# How does a delta-kicked TDHF run for H₂ give the polarisability and the spectrum?

**Question.** I propagate restricted time-dependent Hartree–Fock (TDHF) for H₂ in a minimal basis. At $t=0$ I multiply the doubly occupied orbital by $\exp(ik\hat\mu)$. It then evolves without a field, and I record the dipole $\mu(t)$ at intervals $\tau$ up to a time $T$. How does this record give $\alpha(\omega+i\gamma)$? Which transition moment sets the height of the line, and how do $T$, $\gamma$ and $\tau$ limit the spectrum? I would like two derivations that do not lean on each other, and a list of what each one assumes.

---

**Answer.** To first order in $k$, at fixed $t>0$,

$$\mu(t)-\mu(0)=2k\sum_n|\mu_{0n}|^2\sin\omega_nt ,\qquad 
\alpha(\omega+i\gamma)=\lim_{k\to0}\frac1k\int_0^\infty e^{i\omega t-\gamma t}\,[\mu(t)-\mu(0)]\,dt .$$

Here $\omega_n$ and $\mu_{0n}$ are the TDHF excitation frequencies and transition moments. In the minimal basis the sum has one term. A record of length $T$ replaces the upper limit by $T$, at a cost worked out below.

## Conventions and model

I use atomic units, $\hbar=e=m_e=1$. The nuclei are fixed and the origin is the bond midpoint. The real orthonormal orbitals $|g\rangle$ and $|u\rangle$ are even and odd under inversion. Both electrons occupy

$$|\varphi\rangle=a|g\rangle+b|u\rangle,\qquad |a|^2+|b|^2=1,$$

and $|\varphi\rangle=|g\rangle$ before the kick.

The one-electron dipole operator along the bond is $\hat\mu=-Z$, where $Z$ is the electron's coordinate. By parity its one independent matrix element is $d=\langle g|\hat\mu|u\rangle$, so that

$$\mu(t)=2\langle\varphi|\hat\mu|\varphi\rangle=4d\,\mathrm{Re}(a^*b),\qquad \mu(0)=0 .$$

A field $\mathcal E(t)$ along the bond adds $-\hat\mu\,\mathcal E(t)$ to the one-electron Hamiltonian. With $z=\omega+i\gamma$ and $\gamma>0$, the polarisability is defined by the response $\mu(t)=\alpha(z)e^{-izt}$ to the field $e^{-izt}$.

The integrals are $h_g,h_u$ for the one-electron energies, $J_{gg}=(gg|gg)$, $J_{uu}=(uu|uu)$, $J_{gu}=(gg|uu)$ and $\kappa=(gu|gu)$. Two combinations matter:

$$\Delta=h_u-h_g+J_{gu}-J_{gg},\qquad \Omega=\sqrt{\Delta(\Delta+2\kappa)} .$$

$\kappa$ is the Coulomb self-repulsion of the charge distribution $gu$, so $\kappa>0$. I assume $\Delta>0$, which makes $\Omega$ real.

## Route 1: follow the kicked orbital in time

**Equation of motion.** With both electrons in the same orbital, the Coulomb and exchange terms acting on $\varphi$ combine as $(2\hat J-\hat K)\varphi=\hat J\varphi$. The field-free TDHF equation is therefore $i\dot\varphi=(\hat h+\hat J)\varphi$. Define

$$q=2\,\mathrm{Re}(a^*b),\qquad p=2\,\mathrm{Im}(a^*b),\qquad w=|a|^2-|b|^2 .$$

The density of one electron is $|a|^2g^2+|b|^2u^2+q\,gu$. Its Coulomb potential gives $\hat h+\hat J$ the off-diagonal element $\kappa q$ and the difference of diagonal elements

$$\Delta_w=\Delta+(1-w)\left(\frac{J_{gg}+J_{uu}}{2}-J_{gu}\right) .$$

A multiple of the unit matrix drops out of the commutator, so $\rho=|\varphi\rangle\langle\varphi|$ obeys

$$i\dot\rho=\left[\begin{pmatrix}0&\kappa q\\\kappa q&\Delta_w\end{pmatrix},\rho\right],\qquad 
\rho=\frac12\begin{pmatrix}1+w&q-ip\\q+ip&1-w\end{pmatrix}.$$

Reading off the elements gives

$$\dot q=\Delta_w\,p,\qquad \dot p=-(\Delta_w+2\kappa w)\,q,\qquad \dot w=2\kappa qp .$$

**The kick.** The field $\mathcal E(t)=k\,\delta(t)$ enters as $-k\hat\mu\,\delta(t)$. The mean field stays bounded, so its integral over the vanishing duration of the kick is zero. What remains is

$$|\varphi(0^+)\rangle=e^{ik\hat\mu}|g\rangle=\cos(kd)\,|g\rangle+i\sin(kd)\,|u\rangle ,$$

and hence

$$q(0^+)=0,\qquad p(0^+)=\sin(2kd),\qquad w(0^+)=\cos(2kd).$$

The kick changes the velocity of the dipole and leaves its value unchanged.

**First order in $k$.** Both $q$ and $p$ are of order $k$ at fixed $t$, while $1-w$ is of order $k^2$. The linear equations are

$$\dot q=\Delta\,p,\qquad \dot p=-(\Delta+2\kappa)\,q,\qquad q(0^+)=0,\quad p(0^+)=2kd .$$

Differentiating the first equation gives $\ddot q=-\Omega^2q$ with $\dot q(0^+)=2kd\Delta$. Therefore $q=(2kd\Delta/\Omega)\sin\Omega t$, and $\mu=2dq$ becomes

$$\boxed{\;\mu(t)=2k\,|\mu_{01}|^2\sin\Omega t,\qquad |\mu_{01}|^2=\frac{2d^2\Delta}{\Omega}\;}$$

**Order of the correction.** The full equations keep their form under $(q,p,w)\to(-q,-p,w)$, and this map turns the kick $k$ into $-k$. Thus $\mu(t)$ is odd in $k$, and $\mu(t)/k$ differs from its limit by terms of order $k^2$ at fixed $t$.

**Transform.** For $\gamma>0$ the integral converges:

$$\frac1k\int_0^\infty e^{izt}\mu(t)\,dt=\frac{2\Omega|\mu_{01}|^2}{\Omega^2-z^2}=\frac{4d^2\Delta}{\Omega^2-z^2}.$$

To see that this is $\alpha(z)$, regard a weak field as a succession of kicks of strength $\mathcal E(t')\,dt'$. The linear equations add their responses. For $\mathcal E=e^{-izt}$ the sum is

$$\int_{-\infty}^{t}\frac{\mu(t-t')}{k}\,e^{-izt'}dt'=e^{-izt}\,\frac1k\int_0^\infty e^{izs}\mu(s)\,ds ,$$

and the factor multiplying $e^{-izt}$ is $\alpha(z)$ by definition.

## Route 2: stationary action and a harmonic field

This route starts from the energy and never constructs the kicked orbital.

**Lagrangian.** Choose the phase of $\varphi$ so that $a$ is real, and write

$$b=\tfrac12(Q+iP),\qquad a=\sqrt{1-|b|^2}.$$

The time-dependent variational principle makes $\int L\,dt$ stationary, with

$$L=2\langle\varphi|i\dot\varphi\rangle-E+\mathcal E\mu .$$

Normalisation removes the imaginary part of the first term, which leaves

$$2\langle\varphi|i\dot\varphi\rangle=-2\,\mathrm{Im}(b^*\dot b)=\tfrac12(P\dot Q-Q\dot P)=P\dot Q-\tfrac12\frac{d}{dt}(PQ).$$

The total derivative does not affect the equations of motion.

With $n=|b|^2$ the Hartree–Fock electronic energy is

$$E=2(1-n)h_g+2nh_u+(1-n)^2J_{gg}+n^2J_{uu}+2n(1-n)J_{gu}+4\kappa(1-n)(\mathrm{Re}\,b)^2 .$$

Its expansion to second order in $Q$ and $P$ is

$$E=E_0+\tfrac12\Delta P^2+\tfrac12(\Delta+2\kappa)Q^2 ,$$

and the dipole to first order is $\mu=2dQ$. The equations of motion follow from varying $P$ and $Q$:

$$\dot Q=\Delta P,\qquad \dot P=-(\Delta+2\kappa)Q+2d\,\mathcal E(t).$$

**Harmonic field.** Insert $\mathcal E=e^{-izt}$ with $\gamma>0$, a field that vanishes as $t\to-\infty$. Look for $Q=Q_ze^{-izt}$ and $P=P_ze^{-izt}$:

$$-izQ_z=\Delta P_z,\qquad -izP_z=-(\Delta+2\kappa)Q_z+2d .$$

Eliminating $P_z$ gives $Q_z=2d\Delta/(\Omega^2-z^2)$. A free oscillation could be added to this solution, but a nonzero one does not vanish as $t\to-\infty$, so the initial condition excludes it. Hence

$$\boxed{\;\alpha(z)=2dQ_z=\frac{4d^2\Delta}{\Omega^2-z^2}\;}$$

**From harmonic field to kick.** The linear equations have constant coefficients, so the response has the causal form

$$\mu(t)=\int_{-\infty}^{t}R(t-t')\,\mathcal E(t')\,dt' .$$

The field $e^{-izt}$ gives $\alpha(z)=\int_0^\infty R(s)e^{izs}ds$. The field $k\,\delta(t)$ gives $\mu(t)=kR(t)$. Together they yield the transform formula without any solution in time.

**The signal.** Inversion along the line $\mathrm{Im}\,z=\gamma$ reads

$$R(t)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{-izt}\alpha(z)\,d\omega .$$

For $t>0$ the contour closes in the lower half-plane, where the arc contributes nothing because $\alpha$ falls as $|z|^{-2}$. The clockwise contour encloses the poles at $\pm\Omega$:

$$R(t)=-i\sum_{\pm\Omega}\mathrm{Res}\left[e^{-izt}\alpha(z)\right]=\frac{4d^2\Delta}{\Omega}\sin\Omega t .$$

Multiplication by $k$ reproduces the signal of Route 1.

## Several excitations

Suppose a larger basis gives linear TDHF equations of the same structure,

$$\dot{\mathbf Q}=M\mathbf P,\qquad \dot{\mathbf P}=-N\mathbf Q+\mathbf v\,\mathcal E,\qquad \mu-\mu(0)=\mathbf v^{T}\mathbf Q,$$

with real, symmetric, positive definite $M$ and $N$. The kick sets $\mathbf Q=0$ and $\mathbf P=k\mathbf v$. Put $\mathbf Q=M^{1/2}\mathbf s$, so that $\ddot{\mathbf s}=-M^{1/2}NM^{1/2}\mathbf s$ and $\dot{\mathbf s}(0^+)=kM^{1/2}\mathbf v$. With orthonormal eigenvectors $\mathbf e_n$ and eigenvalues $\omega_n^2$ of $M^{1/2}NM^{1/2}$,

$$\mu(t)-\mu(0)=k\sum_n\frac{(\mathbf e_n^{T}M^{1/2}\mathbf v)^2}{\omega_n}\sin\omega_nt .$$

This is the sum in the opening formula, with $2|\mu_{0n}|^2=(\mathbf e_n^{T}M^{1/2}\mathbf v)^2/\omega_n$. For H₂ in the minimal basis, $M=\Delta$, $N=\Delta+2\kappa$ and $\mathbf v=2d$.

## Reading the spectrum

Partial fractions give

$$\alpha(z)=|\mu_{01}|^2\left(\frac1{\Omega-z}+\frac1{\Omega+z}\right).$$

As $\gamma\to0$, for $\omega>0$,

$$\frac{2\omega}{\pi}\,\mathrm{Im}\,\alpha(\omega+i\gamma)\;\to\;2\Omega|\mu_{01}|^2\,\delta(\omega-\Omega).$$

The area $2\Omega|\mu_{01}|^2=4d^2\Delta$ is the oscillator strength for light polarised along the bond, before any orientational average.

The single configuration $g\to u$ (singlet) has the squared transition moment $2d^2$. The TDHF value is smaller by the factor $\Delta/\Omega$, which is below 1 because $\kappa>0$.

## Finite record

**Truncation.** Stopping the integral of the linear signal at $T$ gives

$$\alpha_T(z)=\alpha(z)\left[1-e^{izT}\left(\cos\Omega T-\frac{iz}{\Omega}\sin\Omega T\right)\right].$$

By the Cauchy–Schwarz inequality the relative error is at most $e^{-\gamma T}\sqrt{1+|z|^2/\Omega^2}$.

**Resolution.** Two widths compete.

- Without damping, the resonant part of the transform is $\int_0^Te^{i(\omega-\Omega)t}dt$. Its first zeros lie $2\pi/T$ away from the line.
- With damping and $T\to\infty$, the resonant part of $\mathrm{Im}\,\alpha$ is a Lorentzian of full width $2\gamma$ at half maximum.

If you demand $e^{-\gamma T}=\epsilon$, the Lorentzian width is $2\gamma=2\ln(1/\epsilon)/T$. This exceeds $2\pi/T$ whenever $\epsilon<e^{-\pi}$, so a small truncation error is paid for in resolution.

**Sampling.** For a long record, replacing the integral by $\tau\sum_j$ over the times $t_j=j\tau$ turns the geometric series into

$$\alpha_\tau(z)=|\mu_{01}|^2\,\frac{\tau\sin\Omega\tau}{\cos z\tau-\cos\Omega\tau}.$$

Its poles lie at $\pm\Omega+2\pi j/\tau$ for every integer $j$. A line with $\Omega<\pi/\tau$ keeps its place in the interval from 0 to $\pi/\tau$. A line with $\pi/\tau<\Omega<2\pi/\tau$ appears there at $2\pi/\tau-\Omega$, and with negative sign, because $\sin[(2\pi/\tau-\Omega)t_j]=-\sin\Omega t_j$. The relevant $\tau$ is the interval between recorded dipoles, which may span several propagation steps.

## Worked numbers

Take a two-orbital model of the H₂ kind with assumed parameters $\Delta=$ 0.8, $\kappa=$ 0.2 and $d=$ 1, in atomic units. The record has $T=$ 600 (14.5 fs), $\gamma=$ 0.01 and $\tau=$ 0.2. The results belong to this model.

| Quantity (atomic units unless stated) | Value |
|---|---|
| $\Omega$ | 0.980 |
| $\Omega$ in eV | 26.7 |
| $\lvert\mu_{01}\rvert^2$ | 1.63 |
| configuration value $2d^2$ | 2 |
| $\mathrm{Re}\,\alpha$ at $\omega=$ 0.9 | 21.0 |
| $\mathrm{Im}\,\alpha$ at $\omega=$ 0.9 | 2.52 |
| $\mathrm{Im}\,\alpha$ at $\omega=\Omega$ | 163 |
| relative truncation error at $\omega=$ 0.9 | 0.00246 |
| its bound | 0.00337 |
| Lorentzian width $2\gamma$ | 0.0200 |
| $2\pi/T$ | 0.0105 |
| $\pi/\tau$ | 15.7 |

Here $2\gamma$ is larger than $2\pi/T$, and the line lies below $\pi/\tau$. If the dipole were stored at intervals of 4 instead, $\pi/\tau$ would be 0.785, below $\Omega$. The line would then appear upside down at $\omega=$ 0.591.

The frequency $\omega$ runs across the line at $\Omega$ in the plot of $\mathrm{Im}\,\alpha_T(\omega+i\gamma)$, with $\Delta$, $\kappa$, $d$ and $T=$ 600 held at the values above. At $\gamma=$ 0.01 the line is smooth and broad. At $\gamma=$ 0.002 it is narrower and higher, but the end of the record leaves ripples on both sides.

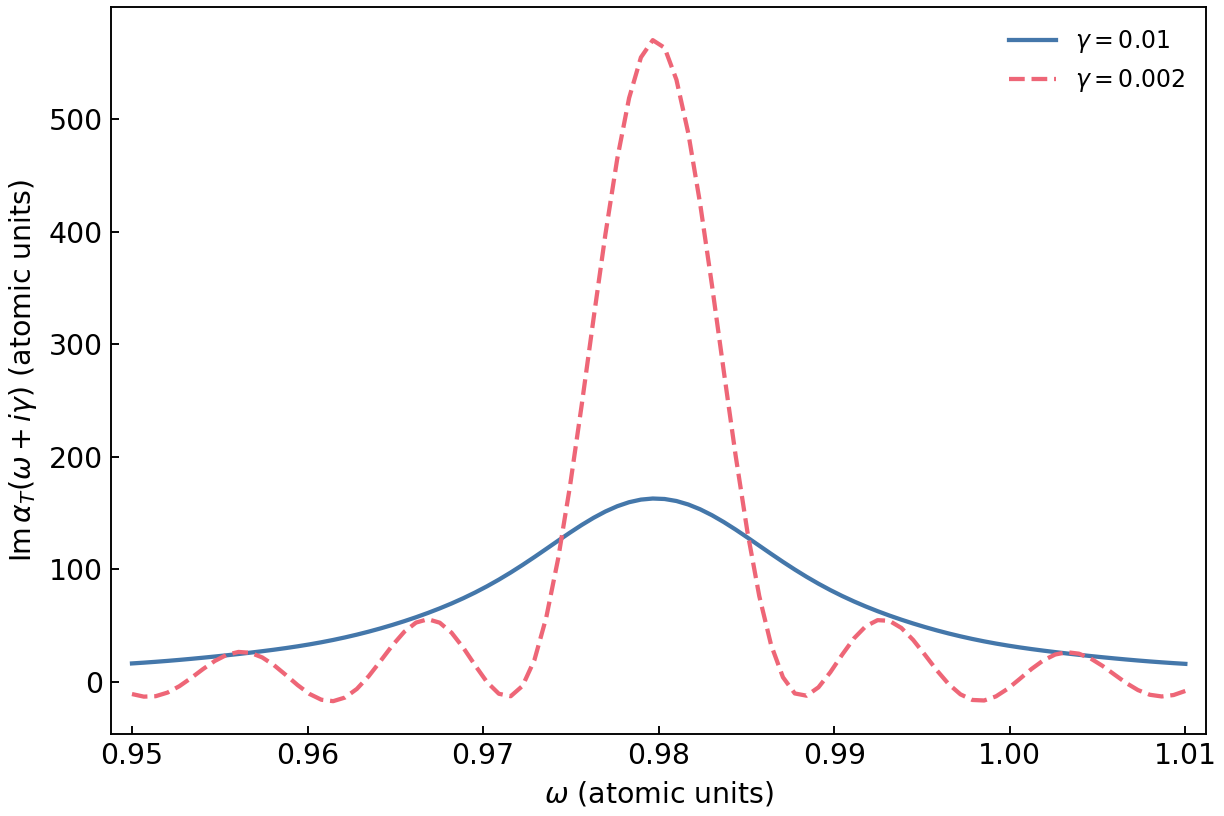

## What each route assumes

**Both routes** assume fixed nuclei, two real orthonormal orbitals of opposite parity, one doubly occupied orbital at all times, $\Delta>0$, and first order in the field at fixed time. The frequencies and moments are therefore those of TDHF in the chosen basis.

**Route 1** also assumes:

- the TDHF equation of motion with its mean field;
- a kick so short that the bounded mean field does nothing during it;
- additivity of the responses to successive weak kicks, which identifies the transform with $\alpha$.

It gives the state after a kick of any strength, and from it the parity argument for the order of the correction.

**Route 2** also assumes:

- stationary action within the set of doubly occupied orbitals;
- an energy expanded to second order about the stationary state $|g\rangle$;
- a causal response that depends on $t-t'$ alone, and a field that vanishes in the distant past.

It needs neither the Fock matrix nor the orbital after the kick. The kick enters as the field $k\,\delta(t)$ in the linear response.